\section{Anderson--Gr\"uneisen identities and the parameter $q$}

The thermal pressure of a crystal at fixed temperature rises, falls or stays constant on compression according to the difference between two dimensionless numbers, $\delta_T$ and $K'$. This page derives that rule, connects it to the volume dependence of the Gr\"uneisen parameter, and evaluates it for a model with gold data.

\subsection{Premises and definitions}

Consider a fixed amount of a single-phase crystal in equilibrium under hydrostatic pressure $P$, with volume $V$ and temperature $T$. Its Helmholtz energy $F(V,T)$ has continuous derivatives up to third order on a rectangle of volumes and temperatures. The pressure and entropy are
\begin{equation}
P=-\left(\frac{\partial F}{\partial V}\right)_T,\qquad
S=-\left(\frac{\partial F}{\partial T}\right)_V .
\label{eq:PS}
\end{equation}
The thermal expansion coefficient, the isothermal bulk modulus, its pressure derivative and the isochoric heat capacity are
\begin{equation}
\alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_P,\quad
K_T=-V\left(\frac{\partial P}{\partial V}\right)_T,\quad
K'=\left(\frac{\partial K_T}{\partial P}\right)_T,\quad
C_V=T\left(\frac{\partial S}{\partial T}\right)_V .
\label{eq:defs}
\end{equation}
We assume $\alpha>0$, $K_T>0$ and $C_V>0$ on the rectangle. The heat capacity $C_V$ belongs to the whole amount of material that occupies $V$.

The Anderson--Gr\"uneisen parameter $\delta_T$, the Gr\"uneisen parameter $\gamma$ and its logarithmic volume derivative $q$ are
\begin{equation}
\delta_T=-\frac{1}{\alpha K_T}\left(\frac{\partial K_T}{\partial T}\right)_P,\qquad
\gamma=\frac{\alpha K_T V}{C_V},\qquad
q=\left(\frac{\partial\ln\gamma}{\partial\ln V}\right)_T .
\label{eq:params}
\end{equation}
The logarithm of a quantity with a unit means the logarithm of its ratio to a fixed reference value. The reference value drops out of every derivative.

\subsection{Step 1: $\delta_T$ is the volume exponent of $\alpha$}

Because $K_T>0$, the pressure falls strictly with volume along an isotherm, so $V$ is a smooth function of $P$ and $T$. The definitions \eqref{eq:defs} give the two first derivatives of $\ln V$:
\begin{equation}
\left(\frac{\partial\ln V}{\partial T}\right)_P=\alpha,\qquad
\left(\frac{\partial\ln V}{\partial P}\right)_T=-\frac1{K_T}.
\label{eq:lnV}
\end{equation}
The mixed second derivatives of $\ln V$ are equal. Differentiating the first expression with respect to $P$ and the second with respect to $T$ therefore yields
\begin{equation}
\left(\frac{\partial\alpha}{\partial P}\right)_T
=-\left(\frac{\partial K_T^{-1}}{\partial T}\right)_P
=\frac1{K_T^2}\left(\frac{\partial K_T}{\partial T}\right)_P
=-\frac{\alpha\,\delta_T}{K_T}.
\label{eq:mixed}
\end{equation}
The last equality inserts the definition of $\delta_T$.

Along an isotherm, $dP=-K_T\,d\ln V$. For any smooth function $X$ this means
\begin{equation}
\left(\frac{\partial X}{\partial\ln V}\right)_T=-K_T\left(\frac{\partial X}{\partial P}\right)_T .
\label{eq:convert}
\end{equation}
With $X=\ln\alpha$, equations \eqref{eq:mixed} and \eqref{eq:convert} give the first identity:
\begin{equation}
\boxed{\left(\frac{\partial\ln\alpha}{\partial\ln V}\right)_T=\delta_T}
\label{eq:id1}
\end{equation}
A measurement of how $K_T$ changes on heating at constant pressure thus fixes how $\alpha$ changes on compression at constant temperature. If $\delta_T$ is constant along an isotherm, integration gives $\alpha\propto V^{\delta_T}$.

\subsection{Step 2: the product $\alpha K_T$}

With $X=\ln K_T$, equation \eqref{eq:convert} gives
\begin{equation}
\left(\frac{\partial\ln K_T}{\partial\ln V}\right)_T
=-K_T\,\frac{1}{K_T}\left(\frac{\partial K_T}{\partial P}\right)_T=-K'.
\label{eq:lnK}
\end{equation}
Adding \eqref{eq:id1} and \eqref{eq:lnK} yields the second identity:
\begin{equation}
\boxed{\left(\frac{\partial\ln(\alpha K_T)}{\partial\ln V}\right)_T=\delta_T-K'}
\label{eq:id2}
\end{equation}

The product $\alpha K_T$ is the slope of pressure with temperature at fixed volume. To see this, set $dP=0$ in $dP=(\partial P/\partial T)_V\,dT+(\partial P/\partial V)_T\,dV$. Then $dV=\alpha V\,dT$ and $(\partial P/\partial V)_T=-K_T/V$, so that
\begin{equation}
\left(\frac{\partial P}{\partial T}\right)_V=\alpha K_T .
\label{eq:slope}
\end{equation}

The same difference $\delta_T-K'$ controls the bulk modulus on heating at constant volume. Exchanging the order of differentiation in $K_T=-V(\partial P/\partial V)_T$ and using \eqref{eq:slope} and \eqref{eq:id2} gives
\begin{equation}
\left(\frac{\partial K_T}{\partial T}\right)_V
=-V\left(\frac{\partial(\alpha K_T)}{\partial V}\right)_T
=-\alpha K_T(\delta_T-K').
\label{eq:KisoV}
\end{equation}
By definition, the slope at constant pressure is $-\alpha K_T\delta_T$. It therefore splits into the constant-volume part \eqref{eq:KisoV} and a part $-\alpha K_TK'$ caused by expansion.

\subsection{Step 3: the parameter $q$}

The logarithm of $\gamma$ in \eqref{eq:params} is
\begin{equation}
\ln\gamma=\ln(\alpha K_T)+\ln V-\ln C_V .
\end{equation}
Differentiating with respect to $\ln V$ at constant $T$ and inserting \eqref{eq:id2} gives the third identity:
\begin{equation}
\boxed{q=\delta_T-K'+1-\left(\frac{\partial\ln C_V}{\partial\ln V}\right)_T}
\label{eq:id3}
\end{equation}

The heat-capacity term can itself be written through the equation of state. Equality of the mixed derivatives of $F$ gives the Maxwell relation $(\partial S/\partial V)_T=(\partial P/\partial T)_V=\alpha K_T$. Differentiating $C_V$ with respect to $V$ then gives
\begin{equation}
\left(\frac{\partial C_V}{\partial V}\right)_T
=T\,\frac{\partial^2S}{\partial V\,\partial T}
=T\left(\frac{\partial(\alpha K_T)}{\partial T}\right)_V .
\label{eq:CVV}
\end{equation}
Multiplying by $V/C_V$ and using $V\alpha K_T/C_V=\gamma$, we obtain
\begin{equation}
\left(\frac{\partial\ln C_V}{\partial\ln V}\right)_T
=\gamma\left(\frac{\partial\ln(\alpha K_T)}{\partial\ln T}\right)_V .
\label{eq:CVlog}
\end{equation}
Hence $q=\delta_T-K'+1$ holds at a state precisely when $\alpha K_T$ is stationary with respect to temperature at fixed volume there.

\subsection{Step 4: volume dependence of the thermal pressure}

Let $T_0$ be a reference temperature. The thermal pressure is the pressure gained on heating from $T_0$ to $T$ at fixed volume. By \eqref{eq:slope},
\begin{equation}
P_{\rm th}(V,T)=P(V,T)-P(V,T_0)=\int_{T_0}^{T}\alpha K_T\,dT' ,
\label{eq:Pth}
\end{equation}
where the integrand is taken at the states $(V,T')$. Differentiation under the integral, justified by the smoothness premise, gives with \eqref{eq:id2}
\begin{equation}
\left(\frac{\partial P_{\rm th}}{\partial\ln V}\right)_T
=\int_{T_0}^{T}\alpha K_T\,(\delta_T-K')\,dT' .
\label{eq:dPth}
\end{equation}

Three consequences follow for $T>T_0$:
\begin{itemize}
\item If $\delta_T=K'$ throughout the rectangle, $P_{\rm th}$ depends on temperature alone. By \eqref{eq:KisoV}, $K_T$ then depends on volume alone.
\item If $\delta_T>K'$ throughout the rectangle, $P_{\rm th}$ falls on compression at constant temperature.
\item If $\delta_T<K'$ throughout the rectangle, $P_{\rm th}$ rises on compression at constant temperature.
\end{itemize}
The first statement has a converse. If $P_{\rm th}$ is independent of volume for every $T$ in the rectangle, the left side of \eqref{eq:dPth} vanishes for every $T$. Its temperature derivative, $\alpha K_T(\delta_T-K')$, then vanishes too, and $\alpha K_T>0$ forces $\delta_T=K'$.

At a given volume, equality at every temperature from $T_0$ to $T$ is sufficient for $(\partial P_{\rm th}/\partial\ln V)_T=0$, because the integrand in \eqref{eq:dPth} then vanishes along the whole heating path. Equality at the single temperature $T$ makes the integrand vanish at the upper limit and leaves the rest of the integral undetermined.

\subsection{A solid with one temperature scale}

A vibrational model shows how $\delta_T>K'$ can arise. Let one characteristic temperature $\theta(V)>0$, decreasing with volume, set the thermal part of the Helmholtz energy:
\begin{equation}
F=\Phi(V)+T\,\varphi(y),\qquad y=\frac{\theta(V)}{T}.
\label{eq:scaleF}
\end{equation}
The entropy $S=-\varphi+y\varphi'$ depends on $y$ alone, and so does $C_V=-y\,dS/dy$. The Maxwell relation gives
\begin{equation}
\alpha K_T=\left(\frac{\partial S}{\partial V}\right)_T
=y\frac{dS}{dy}\,\frac{d\ln\theta}{dV}
=-C_V\frac{d\ln\theta}{dV},
\end{equation}
and therefore
\begin{equation}
\gamma=-\frac{d\ln\theta}{d\ln V}.
\label{eq:gammatheta}
\end{equation}
Thus $\gamma$ depends on volume alone. At fixed $V$ the product $\alpha K_T=\gamma C_V/V$ is proportional to $C_V$, so \eqref{eq:CVlog} and \eqref{eq:id3} become
\begin{equation}
\delta_T-K'=q-1+\gamma\left(\frac{\partial\ln C_V}{\partial\ln T}\right)_V .
\label{eq:scaleresult}
\end{equation}

For $N$ atoms treated as $3N$ Einstein oscillators, $\varphi=3Nk_B\ln(1-e^{-y})$, with the zero-point energy included in $\Phi(V)$. Then
\begin{equation}
C_V=3Nk_B\frac{y^2e^y}{(e^y-1)^2},\qquad
\left(\frac{\partial\ln C_V}{\partial\ln T}\right)_V=y\coth\frac y2-2 .
\label{eq:einstein}
\end{equation}
Since $\tanh z<z$ for $z>0$, the choice $z=y/2$ shows that the second expression is positive. It tends to zero as $y\to0$. At finite temperature an Einstein solid therefore has $\delta_T-K'>q-1$, and $q\ge1$ is sufficient for $\delta_T>K'$. In the high-temperature limit at fixed volume, $\delta_T-K'$ tends to $q-1$.

\subsection{A closed equation of state with constant $\delta_T-K'$}

For the numerical illustration we integrate the identities under three model premises. Let $x=V/V_0$, where $V_0$ is the volume at $T_0$ and $P=0$, and let subscript 0 mark values at that state.
\begin{enumerate}
\item On the isotherm $T_0$, $K'$ has the constant value $K_0'>0$.
\item The difference $m=\delta_T-K'$ is constant over the range used.
\item At fixed volume, $\alpha K_T$ does not depend on temperature.
\end{enumerate}

Premise 1 and \eqref{eq:lnK} give $K_T(x,T_0)=K_0x^{-K_0'}$. Integrating $dP=-K_T\,d\ln x$ from $x=1$ gives the Murnaghan isotherm
\begin{equation}
P(x,T_0)=\frac{K_0}{K_0'}\left(x^{-K_0'}-1\right).
\label{eq:murn}
\end{equation}
Premises 2 and 3 with \eqref{eq:id2} give $\alpha K_T=\alpha_0K_0x^m$. Equation \eqref{eq:Pth} then yields
\begin{equation}
P(x,T)=\frac{K_0}{K_0'}\left(x^{-K_0'}-1\right)+\alpha_0K_0\,x^m\,(T-T_0).
\label{eq:eos}
\end{equation}
Its bulk modulus is
\begin{equation}
K_T(x,T)=K_0x^{-K_0'}-m\,\alpha_0K_0\,x^m\,(T-T_0).
\label{eq:Khot}
\end{equation}
By \eqref{eq:CVV}, premise 3 makes $C_V$ independent of volume, so \eqref{eq:id3} reduces to
\begin{equation}
q=1+m,\qquad \gamma(x,T)=\gamma(1,T)\,x^{1+m}.
\label{eq:qmodel}
\end{equation}

If $m$ is replaced by zero while $K_0$, $K_0'$ and $\alpha_0$ are kept, the pressure assigned to a given $x$ and $T$ changes by
\begin{equation}
\Delta P=\alpha_0K_0(T-T_0)\left(1-x^m\right).
\label{eq:DP}
\end{equation}
For $m>0$, $x<1$ and $T>T_0$ this change is positive, so a pressure scale with volume-independent thermal pressure reads too high relative to the model.

\subsection{Numerical illustration: a gold model with $\delta_T>K'$}

\textbf{Input.} The compiled elastic constants of fcc gold at room temperature are $C_{11}=$ 192.44 GPa and $C_{12}=$ 162.98 GPa (D. N. Blaschke). The compiled linear expansion coefficient at 293 K is $\alpha_L=$ 14.2 ppm/K (Kaye and Laby Online, NPL), where 1 ppm is $10^{-6}$.

An equal small strain $e$ along the three axes of a cubic crystal changes the pressure by $-(C_{11}+2C_{12})e$ and $\ln V$ by $3e$. Since $V$ scales as the cube of a length, the volume expansion coefficient is three times the linear one. Hence
\begin{equation}
K_0=\frac{C_{11}+2C_{12}}3,\qquad \alpha_0=3\alpha_L .
\end{equation}
The model takes the elastic constants as isothermal and assigns them, with $\alpha_L$, to $T_0=$ 293 K and $P=0$. This gives $K_0=$ 172.8 GPa and $\alpha_0=$ 42.6 ppm/K. The remaining parameters are assumed: $K_0'=$ 5.5 and $\delta_{T,0}=$ 6. They give $m=$ 0.5 and $q=$ 1.5.

\textbf{Slopes of the bulk modulus.} At the reference state, heating at constant pressure lowers $K_T$ by 44.2 MPa per kelvin. Of this, 3.68 MPa per kelvin remains at constant volume, by \eqref{eq:KisoV}, and 40.5 MPa per kelvin comes from expansion.

\textbf{Compression at the reference temperature.} At $T_0$, compression to $x=$ 0.9 changes the quantities as follows.

\begin{center}
\begin{tabular}{lcc}
Quantity at $T_0$ & $x=1$ & $x=$ 0.9\\
\hline
$\alpha$ (ppm/K) & 42.6 & 22.6\\
$K_T$ (GPa) & 173 & 308\\
$\alpha K_T$ (MPa/K) & 7.36 & 6.98
\end{tabular}
\end{center}

The expansion coefficient falls by a larger factor than the bulk modulus rises, so their product decreases, as $\delta_T>K'$ requires.

\textbf{Pressure of the hot, compressed state.} Now take $x=$ 0.9 and $T=$ 1000 K. The reference isotherm \eqref{eq:murn} contributes 24.667 GPa and the thermal term contributes 4.937 GPa. The total pressure is 29.604 GPa.

At the uncompressed volume $V_0$, the same heating would produce a thermal pressure of 5.204 GPa. Treating the thermal pressure as independent of volume would therefore overstate the model pressure by
\begin{equation}
\Delta P=\text{0.267 GPa}.
\end{equation}
At fixed temperature, the same compression multiplies $\gamma$ by 0.854. Both results belong to the model with the assumed $K_0'$ and $\delta_{T,0}$.

Thermal pressure at $T=$ 1000 K is plotted against $x$ for $\delta_{T,0}$ below, equal to and above $K_0'=$ 5.5, with $K_0$, $\alpha_0$ and $T_0$ held at their values above. On compression, towards smaller $x$, it rises for $\delta_{T,0}<K_0'$, stays constant for equality and falls for $\delta_{T,0}>K_0'$. The gap between the level line and the falling curve is the overestimate $\Delta P$.

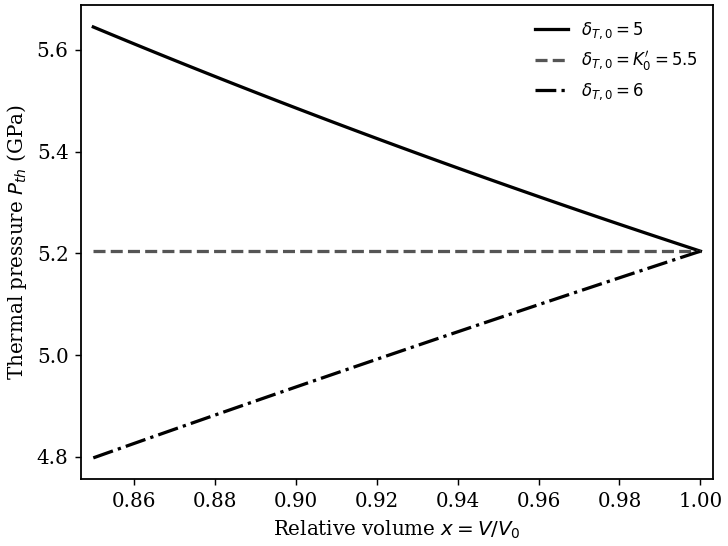

